# An excitation gap in butadiene's ground-state energy

In Hückel theory, butadiene is a chain of four equal π sites with neighbour coupling $\beta<0$. Add a coupling $k\beta$ between two atoms that are not neighbours, keep four electrons in the two lowest orbitals, and follow the energy $E$. This is a probe of the model, not a change of geometry. The response of the ground state contains a mean excitation gap, which the blue curve in panel (a) reveals.

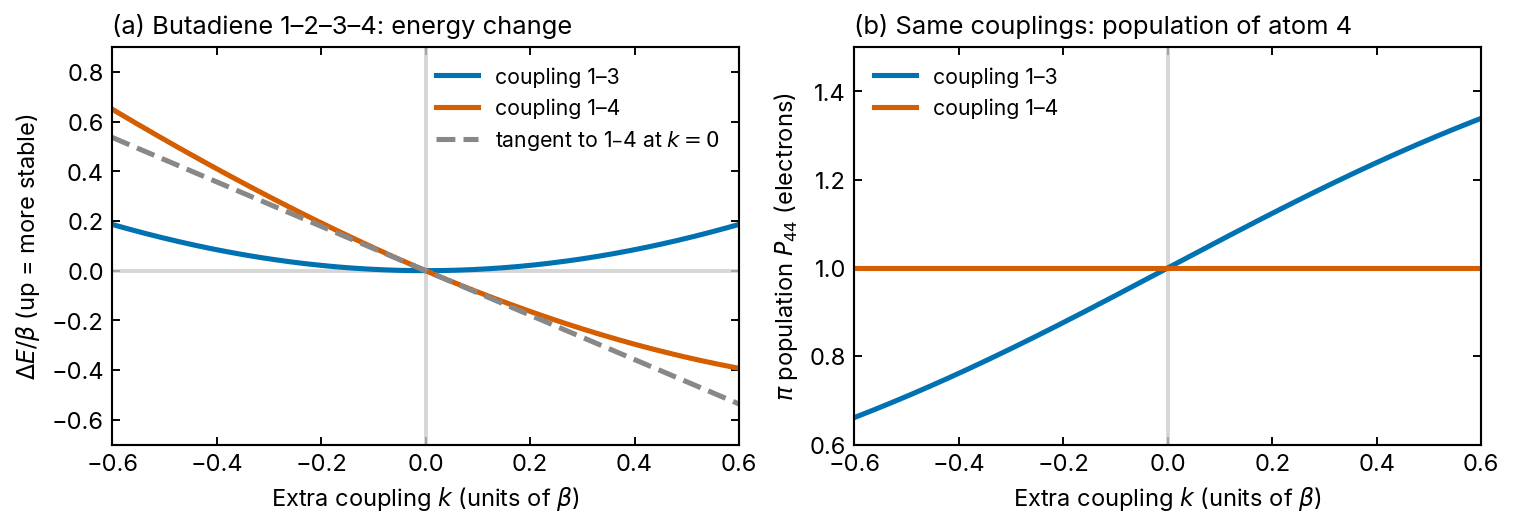

**First order: the slope.** The initial slope of $\Delta E/\beta$ is $2P_{rs}$, where $P_{rs}$ is the bond order between the coupled atoms. Half the slope of the dashed line is therefore $P_{14}$, sign included. Atoms 1 and 3 belong to the same set of the alternating division {1,3}, {2,4}. Bonding and antibonding partners contribute equally to $P_{13}$, and orthogonality makes their total zero. The blue curve starts flat.

**Symmetry: no cubic term either.** Reversing the orbital signs on one set reverses the chain couplings but leaves the 1–3 coupling alone. Changing $k$ to $-k$ thus turns the spectrum upside down. Since the levels sum to zero relative to the site energy, the energy of the filled pair is unchanged: blue is even in (a). Occupied and empty orbitals swap roles, so in (b) the blue populations at $\pm k$ add up to 2. The 1–4 coupling joins different sets, preserves the pairing and keeps $P_{44}$ fixed.

**Second order: the curvature.** Let $x_i$ and $x_a$ be filled and empty levels in units of $\beta$, measured from the site energy, and $V_{ia}$ the matrix element between them of a unit 1–3 coupling. Then

$$\frac{\Delta E}{\beta}\approx 2k^2\sum_{i,a}\frac{V_{ia}^2}{x_i-x_a}.$$

The total weight needs no orbital coefficients. With $p=P/2$, the projector on the filled orbitals,

$$\sum_{i,a}V_{ia}^2=p_{11}+p_{33}-2\left(p_{11}p_{33}+p_{13}^2\right)=\tfrac12,$$

because $p_{11}=p_{33}=\tfrac12$ and $p_{13}=0$. Hence

$$\frac{\Delta E}{\beta}\approx\frac{k^2}{G},$$

where $G$ is the weighted harmonic mean of the excitation gaps, in units of $|\beta|$.

**Reading $G$.** Take the blue height at either edge of (a), where $k^2=0.36$, and divide 0.36 by it. The result is about 1.9; the missing cubic term keeps the error of this parabolic estimate small.

**What the number says.** The unperturbed levels are $\pm1.618$ and $\pm0.618$, so the frontier gap is 1.236. If that excitation carried all the weight, the parabola would reach $0.36/1.236=0.29$ at the edges. The blue curve stays far below this, so the higher excitations must carry a substantial share. One curvature fixes their harmonic mean with the frontier gap, but not the separate weights.